\section{The box and its premises}

Consider a hole in a semiconductor layer of thickness $L$, with the coordinate $x$ running across the layer from $0$ to $L$. The model, the one-dimensional box, rests on four premises.

\begin{enumerate}
\item The hole is described by one scalar envelope function $\psi(x)$ in a parabolic band, with a constant effective mass $m>0$ for motion across the layer. The motion in the plane separates from this motion and is taken at zero wave vector.
\item The potential energy is constant inside the layer and is chosen as zero. The hole energy $E$ is counted from the valence band edge, positive into the band.
\item The walls are infinitely high: $\psi$ vanishes outside the layer and is continuous at both interfaces.
\item The hole occupies a single stationary state, normalised to unit probability.
\end{enumerate}

The Schr\"odinger equation and its conditions are then
\begin{equation}
-\frac{\hbar^2}{2m}\,\psi''=E\,\psi,\qquad \psi(0)=\psi(L)=0,\qquad \int_0^L|\psi|^2\,dx=1 .
\label{eq:box}
\end{equation}
A prime denotes the derivative with respect to the argument. Multiplying the differential equation by $\psi^*$ and integrating by parts, with no contribution from the walls, gives
\begin{equation}
E=\frac{\hbar^2}{2m}\int_0^L|\psi'|^2\,dx .
\label{eq:positive}
\end{equation}
Hence $E$ is real. It is also positive, because $\psi'=0$ throughout the layer together with $\psi(0)=0$ would leave no wave function to normalise. With $E$ real, the real and imaginary parts of $\psi$ each satisfy the differential equation and the wall conditions, so we work with real functions.

The average of a function of position is $\langle f\rangle=\int_0^L f\psi^2\,dx$. The momentum $p=-i\hbar\,d/dx$ acts on the wave function continued by zero over the whole axis. Since that function is continuous, its derivative contains no delta function at the walls, and
\begin{equation}
\langle p\rangle=-i\hbar\int_0^L\psi\,\psi'\,dx,\qquad
\langle p^2\rangle=\hbar^2\int_0^L(\psi')^2\,dx .
\label{eq:pdef}
\end{equation}
The spreads are standard deviations: $(\Delta x)^2=\mathrm{var}(x)=\langle x^2\rangle-\langle x\rangle^2$ and $(\Delta p)^2=\langle p^2\rangle-\langle p\rangle^2$.

\section{The result}

Under these premises there is one state, up to a constant phase, for each $n=1,2,3,\dots$, and there are no others. For $0<x<L$,
\begin{equation}
E_n=\frac{n^2\pi^2\hbar^2}{2mL^2},\qquad
\psi_n(x)=\sqrt{\frac{2}{L}}\,\sin\frac{n\pi x}{L}.
\label{eq:spectrum}
\end{equation}
The position has the mean and variance
\begin{equation}
\langle x\rangle=\frac{L}{2},\qquad
\mathrm{var}(x)=L^2\left[\frac{1}{12}-\frac{1}{2n^2\pi^2}\right].
\label{eq:xmom}
\end{equation}
The momentum has the mean and spread
\begin{equation}
\langle p\rangle=0,\qquad \Delta p=\frac{n\pi\hbar}{L}.
\label{eq:pmom}
\end{equation}
The uncertainty product is
\begin{equation}
\Delta x\,\Delta p=\frac{\hbar}{2}\sqrt{\frac{n^2\pi^2}{3}-2},
\label{eq:product}
\end{equation}
which equals $0.568\,\hbar$ for $n=1$.

\section{First derivation: standing waves and direct integration}

\subsection{Fitting a wave between the walls}

Because $E>0$, the wave number $k=\sqrt{2mE}/\hbar$ is real and positive. The equation $\psi''=-k^2\psi$ is linear and of second order, so its general solution is a combination of two independent solutions:
\begin{equation}
\psi(x)=a\sin kx+b\cos kx .
\end{equation}
The wall at $x=0$ requires $b=0$. The wall at $x=L$ then requires $a\sin kL=0$, and $a$ cannot vanish in a normalised state. Therefore
\begin{equation}
k=k_n=\frac{n\pi}{L},\qquad n=1,2,3,\dots
\end{equation}
A whole number of half wavelengths fits into the layer. Inserting $k_n$ into $E=\hbar^2k^2/(2m)$ gives the energies of Eq.~\eqref{eq:spectrum}. Since we started from the general solution, no level has been missed, and since a single constant $a$ remains, each level has one envelope function.

With the abbreviation $q=2k_n$ we have $\sin^2k_nx=(1-\cos qx)/2$, together with $\sin qL=0$ and $\cos qL=1$. The cosine integrates to zero over the layer, so normalisation requires $a^2L/2=1$. Choosing $a$ positive gives the $\psi_n$ of Eq.~\eqref{eq:spectrum} and the probability density
\begin{equation}
\psi_n^2=\frac{1}{L}\,(1-\cos qx).
\label{eq:density}
\end{equation}
The density is a uniform part minus a ripple with $n$ full periods.

\subsection{Moments of the position}

The ripple enters the first two moments through two integrals, both found by integration by parts:
\begin{equation}
\int_0^L x\cos qx\,dx=\left[\frac{x\sin qx}{q}+\frac{\cos qx}{q^2}\right]_0^L=0,
\end{equation}
\begin{equation}
\int_0^L x^2\cos qx\,dx=\left[\frac{x^2\sin qx}{q}+\frac{2x\cos qx}{q^2}-\frac{2\sin qx}{q^3}\right]_0^L=\frac{2L}{q^2}.
\end{equation}
The uniform part contributes $L/2$ to $\langle x\rangle$ and $L^2/3$ to $\langle x^2\rangle$. Subtracting the ripple terms, each divided by $L$, leaves
\begin{equation}
\langle x\rangle=\frac{L}{2},\qquad
\langle x^2\rangle=\frac{L^2}{3}-\frac{2}{q^2}=\frac{L^2}{3}-\frac{L^2}{2n^2\pi^2}.
\end{equation}
Removing $\langle x\rangle^2=L^2/4$ from the second moment gives the variance of Eq.~\eqref{eq:xmom}.

\subsection{Moments of the momentum}

The derivative of the wave function is $\psi_n'=\sqrt{2/L}\,k_n\cos k_nx$. The definitions in Eq.~\eqref{eq:pdef} become
\begin{equation}
\langle p\rangle=-\frac{i\hbar k_n}{L}\int_0^L\sin qx\,dx=0,
\end{equation}
\begin{equation}
\langle p^2\rangle=\frac{\hbar^2k_n^2}{L}\int_0^L(1+\cos qx)\,dx=\hbar^2k_n^2 .
\end{equation}
Thus $\Delta p=\hbar k_n$, which is Eq.~\eqref{eq:pmom}. In the product of the two variances the thickness cancels:
\begin{equation}
(\Delta x)^2(\Delta p)^2=n^2\pi^2\hbar^2\left[\frac{1}{12}-\frac{1}{2n^2\pi^2}\right]
=\frac{\hbar^2}{4}\left(\frac{n^2\pi^2}{3}-2\right).
\end{equation}
Its square root is Eq.~\eqref{eq:product}.

\section{Second derivation: factorisation and a moment identity}

\subsection{Scaling}

Return to Eq.~\eqref{eq:box} and introduce
\begin{equation}
\theta=\frac{\pi x}{L},\qquad
\varepsilon=\frac{2mL^2E}{\pi^2\hbar^2},\qquad
u(\theta)=\sqrt{\frac{L}{\pi}}\;\psi(x).
\label{eq:scale}
\end{equation}
For real functions write $(f,g)=\int_0^\pi fg\,d\theta$ and $\|f\|^2=(f,f)$. The problem now reads
\begin{equation}
-u''=\varepsilon u,\qquad u(0)=u(\pi)=0,\qquad \|u\|=1,
\label{eq:scaled}
\end{equation}
and Eq.~\eqref{eq:positive} becomes $\|u'\|^2=\varepsilon$.

\subsection{A chain of Hamiltonians}

For $j=1,2,3,\dots$ define two first-order operators and one Hamiltonian:
\begin{equation}
A_j=\frac{d}{d\theta}-j\cot\theta,\qquad
A_j^\dagger=-\frac{d}{d\theta}-j\cot\theta,
\end{equation}
\begin{equation}
h_j=-\frac{d^2}{d\theta^2}+\frac{j(j-1)}{\sin^2\theta}.
\end{equation}
The first member, $h_1$, is the Hamiltonian of the box. When the first-order operators are applied one after the other to a function $f$, the terms in $f'$ cancel. With $(\cot\theta)'=-1/\sin^2\theta$ the remainder is
\begin{equation}
A_j^\dagger A_jf=-f''-\frac{j}{\sin^2\theta}\,f+j^2\cot^2\theta\,f .
\end{equation}
In the opposite order the middle term changes sign. The identity $\cot^2\theta=1/\sin^2\theta-1$ turns the two products into
\begin{equation}
A_j^\dagger A_j=h_j-j^2,\qquad A_jA_j^\dagger=h_{j+1}-j^2 .
\label{eq:factor}
\end{equation}
Grouping each of the triple products $A_jA_j^\dagger A_j$ and $A_j^\dagger A_jA_j^\dagger$ in the two possible ways gives
\begin{equation}
h_{j+1}A_j=A_jh_j,\qquad h_jA_j^\dagger=A_j^\dagger h_{j+1}.
\label{eq:link}
\end{equation}
So $A_j$ carries a solution for $h_j$ into a solution for $h_{j+1}$ with the same eigenvalue, and $A_j^\dagger$ carries one back.

\subsection{Behaviour at the walls}

The cotangent diverges at both walls, so the functions on which these operators act must be specified. Let $s$ be the distance from a wall, $s=\theta$ or $s=\pi-\theta$. We say that a function is of class $j$ if it is smooth inside the box and, near each wall, equals $s^j$ times a convergent power series in $s^2$.

Every solution of Eq.~\eqref{eq:scaled} is of class 1. Indeed, inserting $u=\sum_r c_rs^r$ gives
\begin{equation}
c_{r+2}=-\frac{\varepsilon\,c_r}{(r+1)(r+2)},
\end{equation}
the wall condition $c_0=0$ removes all even powers, and the series of odd powers converges by the ratio test.

Next, $\cot s$ equals $1/s$ plus a series of odd powers. When $A_j$ acts on a function of class $j$, the two terms in $s^{j-1}$ cancel, and the series starts at $s^{j+1}$ or later. At the wall $\theta=\pi$ both $d/d\theta$ and $\cot\theta$ change sign when written in $s$, so the same cancellation occurs. Thus $A_j$ maps class $j$ into class $j+1$. The operator $A_j^\dagger$ lowers the leading power by one and maps class $j+1$ into class $j$. For $f$ of class $j$ and $g$ of class $j+1$ all integrands are bounded, and integration by parts gives
\begin{equation}
(g,A_jf)-(A_j^\dagger g,f)=\big[fg\big]_0^\pi=0 .
\label{eq:adjoint}
\end{equation}

\subsection{The spectrum from positive norms}

Take any solution $u$ with eigenvalue $\varepsilon$, and form the sequence $v_1=u$, $v_{j+1}=A_jv_j$. Each $v_j$ is of class $j$, and by Eq.~\eqref{eq:link} it obeys $h_jv_j=\varepsilon v_j$. Equations~\eqref{eq:adjoint} and \eqref{eq:factor} relate successive norms:
\begin{equation}
\|v_{j+1}\|^2=(v_j,A_j^\dagger A_jv_j)=(\varepsilon-j^2)\,\|v_j\|^2 .
\label{eq:norm}
\end{equation}
If no member of the sequence vanished, $\varepsilon$ would have to exceed $j^2$ for every $j$, which is impossible. There is therefore a last nonzero member $v_n$, with $v_{n+1}=0$. Equation~\eqref{eq:norm} at $j=n$ then forces
\begin{equation}
\varepsilon=n^2 .
\label{eq:eps}
\end{equation}
The condition $A_nv_n=0$ is the first-order equation $v_n'=n\cot\theta\,v_n$, whose solutions are the multiples of $\sin^n\theta$.

Conversely, every positive integer $n$ occurs. Start from $w_n=\sin^n\theta$, which is of class $n$ and satisfies $h_nw_n=n^2w_n$ by Eq.~\eqref{eq:factor}. Descend with $w_j=A_j^\dagger w_{j+1}$ for $j=n-1,\dots,1$. Each step keeps the eigenvalue $n^2$, and
\begin{equation}
\|w_j\|^2=(w_{j+1},A_jA_j^\dagger w_{j+1})=(n^2-j^2)\,\|w_{j+1}\|^2>0 .
\end{equation}
The function $w_1$ is thus nonzero, vanishes at both walls and is an eigenfunction of the box. Moreover $A_j^\dagger v_{j+1}=(n^2-j^2)v_j$, so descending from $v_n$ recovers a nonzero multiple of $u$. Every eigenfunction with $\varepsilon=n^2$ is therefore proportional to $w_1$. Undoing the scaling of Eq.~\eqref{eq:scale} turns Eq.~\eqref{eq:eps} into the energies of Eq.~\eqref{eq:spectrum}.

\subsection{The shape of the states}

With $z=\cos\theta$, so that $d/d\theta=-\sin\theta\,d/dz$, the descending operator can be written as
\begin{equation}
A_j^\dagger f=\sin^{1-j}\theta\;\frac{d}{dz}\left(\sin^j\theta\;f\right).
\end{equation}
The factor $\sin^{1-j}\theta$ left by one step cancels the factor $\sin^{j-1}\theta$ with which the next step begins. The whole descent collapses into a repeated derivative:
\begin{equation}
w_1=\frac{d^{\,n-1}}{dz^{\,n-1}}\,(1-z^2)^{n-1/2}
=(-1)^{n-1}\,\frac{(2n-1)!!}{n}\,\sin n\theta .
\label{eq:jacobi}
\end{equation}
The second equality is Jacobi's formula for the sine of a multiple angle, valid for positive integer $n$ and $0<\theta<\pi$, with $(2n-1)!!=1\cdot3\cdots(2n-1)$. For $n=3$, for example, the steps are $w_3=\sin^3\theta$, $w_2=-5\sin^2\theta\cos\theta$ and $w_1=5\sin3\theta$. In general, then, $u=N\sin n\theta$ with a constant $N$, which we choose positive.

\subsection{Moments without the wave function}

The moments follow from Eq.~\eqref{eq:scaled} without using the shape of $u$. The quantity
\begin{equation}
K=(u')^2+\varepsilon u^2
\end{equation}
has the derivative $2u'(u''+\varepsilon u)=0$ and is constant across the box. Integrating it from $0$ to $\pi$, with $\|u'\|^2=\varepsilon$ and $\|u\|=1$, gives $K=2\varepsilon/\pi$. At the wall $K=u'(0)^2=N^2n^2$, so $N=\sqrt{2/\pi}$. By Eq.~\eqref{eq:scale} this is the amplitude $\sqrt{2/L}$ of Eq.~\eqref{eq:spectrum}.

The density $\rho=u^2$ has the second derivative $\rho''=2(u')^2-2\varepsilon u^2=2(K-2\varepsilon\rho)$. It therefore obeys an equation of its own,
\begin{equation}
\rho''+4\varepsilon\rho=\frac{4\varepsilon}{\pi},
\label{eq:rho}
\end{equation}
and both $\rho$ and $\rho'=2uu'$ vanish at the walls. Multiply Eq.~\eqref{eq:rho} by any function $f(\theta)$ that is twice continuously differentiable on the closed interval, and integrate. Two integrations by parts move the derivatives from $\rho$ to $f$, and the boundary term $[f\rho'-f'\rho]_0^\pi$ is zero. Division by $4\varepsilon$ gives the moment identity
\begin{equation}
\langle f\rangle=\frac{1}{\pi}\int_0^\pi f\,d\theta-\frac{\langle f''\rangle}{4\varepsilon}.
\label{eq:rule}
\end{equation}
The quantum average is the uniform average minus a term set by the curvature of $f$.

For $f=\theta$ the curvature is zero and $\langle\theta\rangle=\pi/2$. For $f=(\theta-\pi/2)^2$ the curvature is constant, $f''=2$, so
\begin{equation}
\mathrm{var}(\theta)=\frac{\pi^2}{12}-\frac{1}{2\varepsilon}.
\label{eq:vartheta}
\end{equation}
Setting $\varepsilon=n^2$ and multiplying by $(L/\pi)^2$ gives the variance of Eq.~\eqref{eq:xmom}.

For the momentum, $uu'$ is the derivative of $\rho/2$, which vanishes at both walls, so $\langle p\rangle=0$. The second moment is $\langle p^2\rangle=(\pi\hbar/L)^2\|u'\|^2=(\pi\hbar/L)^2\varepsilon$, which gives Eq.~\eqref{eq:pmom}. Finally,
\begin{equation}
(\Delta x)^2(\Delta p)^2=\hbar^2\varepsilon\,\mathrm{var}(\theta)
=\frac{\hbar^2}{4}\left(\frac{\pi^2\varepsilon}{3}-2\right),
\end{equation}
and $\varepsilon=n^2$ reproduces Eq.~\eqref{eq:product}.

\section{What each route assumes}

\paragraph{Shared premises.} Both routes use the four premises of the model, the momentum convention of Eq.~\eqref{eq:pdef} and the energy relation of Eq.~\eqref{eq:positive}. The result therefore holds for a stationary state of a single parabolic band in a flat potential between infinite walls. Neither route takes a step from the other.

\paragraph{The first route.} It assumes that the general solution inside the layer is known. Constant mass and constant potential supply it, because they make the coefficients of the differential equation constant. Quantisation enters when this solution is made to vanish at the second wall. The list of levels is complete because a linear second-order equation has two independent solutions. The moments then require the explicit density of Eq.~\eqref{eq:density} and a separate integral for each power of $x$.

\paragraph{The second route.} For the spectrum it assumes that the Hamiltonian belongs to a chain whose members factorise as in Eq.~\eqref{eq:factor}, a property verified by multiplying the operators out. It also needs the boundary terms in Eq.~\eqref{eq:adjoint} to vanish, which the power series at the walls establish. Quantisation enters through the fact that a squared norm cannot be negative, and the same fact shows that no level is missed. Jacobi's formula is needed to write the states as sines; the energies and moments do not depend on it.

The moment identity rests on two further uses of the premises. The flat potential makes $K$ constant, and the infinite walls make $\rho$ and $\rho'$ vanish at both ends. Equation~\eqref{eq:vartheta} takes nothing from the factorisation, which enters the variance through the single number $\varepsilon=n^2$.

\section{Heisenberg bound and classical limit}

The Heisenberg inequality requires $\Delta x\,\Delta p\ge\hbar/2$. The square root in Eq.~\eqref{eq:product} exceeds 1 when $n^2\pi^2>9$, which is true for every level because $\pi>3$. The product rises with $n$, so the ground state comes closest to the bound, at 1.14 times $\hbar/2$. Neither $m$ nor $L$ appears in the product: halving the thickness halves $\Delta x$ and doubles $\Delta p$.

A classical particle bouncing between the walls moves at constant speed and spends the fraction $dx/L$ of its time in each interval $dx$. Its position, averaged over time, has the mean $L/2$ and the variance
\begin{equation}
\mathrm{var}_{\mathrm{cl}}(x)=\frac{1}{L}\int_0^L\left(x-\frac{L}{2}\right)^2dx=\frac{L^2}{12}.
\end{equation}
Dividing the quantum variance by this value gives
\begin{equation}
\frac{\mathrm{var}(x)}{\mathrm{var}_{\mathrm{cl}}(x)}=1-\frac{6}{n^2\pi^2}.
\end{equation}
The quantum variance thus tends to $L^2/12$ from below. The shortfall is 60.8 per cent for $n=1$ and 15.2 per cent for $n=2$, and it is less than one per cent from $n=8$ onward.

The steep rise between the first two levels, from 0.392 to 0.848, closes three quarters of the gap to the classical value in the plot of the variance ratio against $n$. The points are the levels of the box, and the curve joining them treats $n$ as continuous. It flattens beneath the classical line as the gap shrinks like $1/n^2$, and it is the same for every $m$ and $L$.

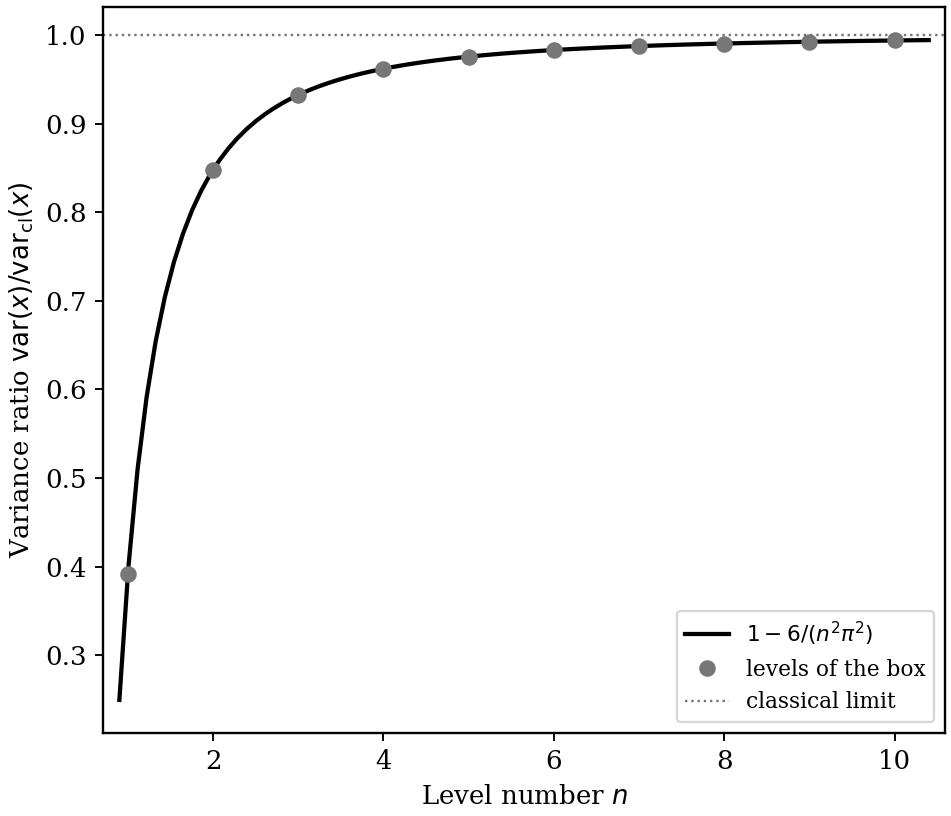

Equation~\eqref{eq:rule} extends this limit to other averages. For any $f(\theta)$ admitted there, $\langle f\rangle$ differs from the classical average by at most $\max|f''|/(4n^2)$. The averages converge although the density of Eq.~\eqref{eq:density} swings between $0$ and $2/L$ at every $n$.

\section{Example: a heavy hole in a germanium layer}

Model a germanium layer of thickness $L=5$ nm as a box for the heavy hole. For the mass across the layer take the assumed values $0.2\,m_e$, $0.25\,m_e$ and $0.3\,m_e$, where $m_e$ is the free-electron mass. The numbers below belong to this model, with its assumed masses and infinite walls. Equation~\eqref{eq:spectrum} gives the confinement energies in meV:

\begin{center}
\begin{tabular}{cccc}
\hline
$m/m_e$ & $E_1$ & $E_2$ & $E_3$ \\
\hline
0.2 & 75.2 & 301 & 677 \\
0.25 & 60.2 & 241 & 541 \\
0.3 & 50.1 & 201 & 451 \\
\hline
\end{tabular}
\end{center}

On an electron band diagram each level lies below the valence band edge by the listed amount. The spacing of the lowest two levels is $E_2-E_1=3E_1$, which runs from 150 meV for the heaviest assumed mass to 226 meV for the lightest. At $T=300$ K the thermal energy is $k_BT=25.9$ meV, so the spacing exceeds $5k_BT$ over the whole assumed range.

The mass does not appear in Eqs.~\eqref{eq:xmom} to \eqref{eq:product}, so one table of spreads serves all three cases:

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\Delta x$ (nm) & $\Delta p/\hbar$ (nm$^{-1}$) & $\Delta x\,\Delta p/\hbar$ \\
\hline
1 & 0.904 & 0.628 & 0.568 \\
2 & 1.33 & 1.26 & 1.67 \\
3 & 1.39 & 1.88 & 2.63 \\
\hline
\end{tabular}
\end{center}

In every level the centroid of the hole charge lies at the middle of the layer, 2.50 nm from each interface. Its spread grows with $n$ toward the classical value $L/\sqrt{12}=1.44$ nm.

The sensitivity of a level to the layer thickness follows by differentiating Eq.~\eqref{eq:spectrum} at fixed mass:
\begin{equation}
\frac{dE_n}{dL}=-\frac{2E_n}{L}.
\end{equation}
For the assumed mass $0.25\,m_e$ the ground level falls with increasing thickness at a rate of 24.1 meV per nm. Thickening the layer by 0.1 nm lowers it by 2.41 meV to first order, and by 2.34 meV when Eq.~\eqref{eq:spectrum} is evaluated at both thicknesses. The same change widens $\Delta x$ by 2.0 per cent and leaves the ground-state uncertainty product at $0.568\,\hbar$.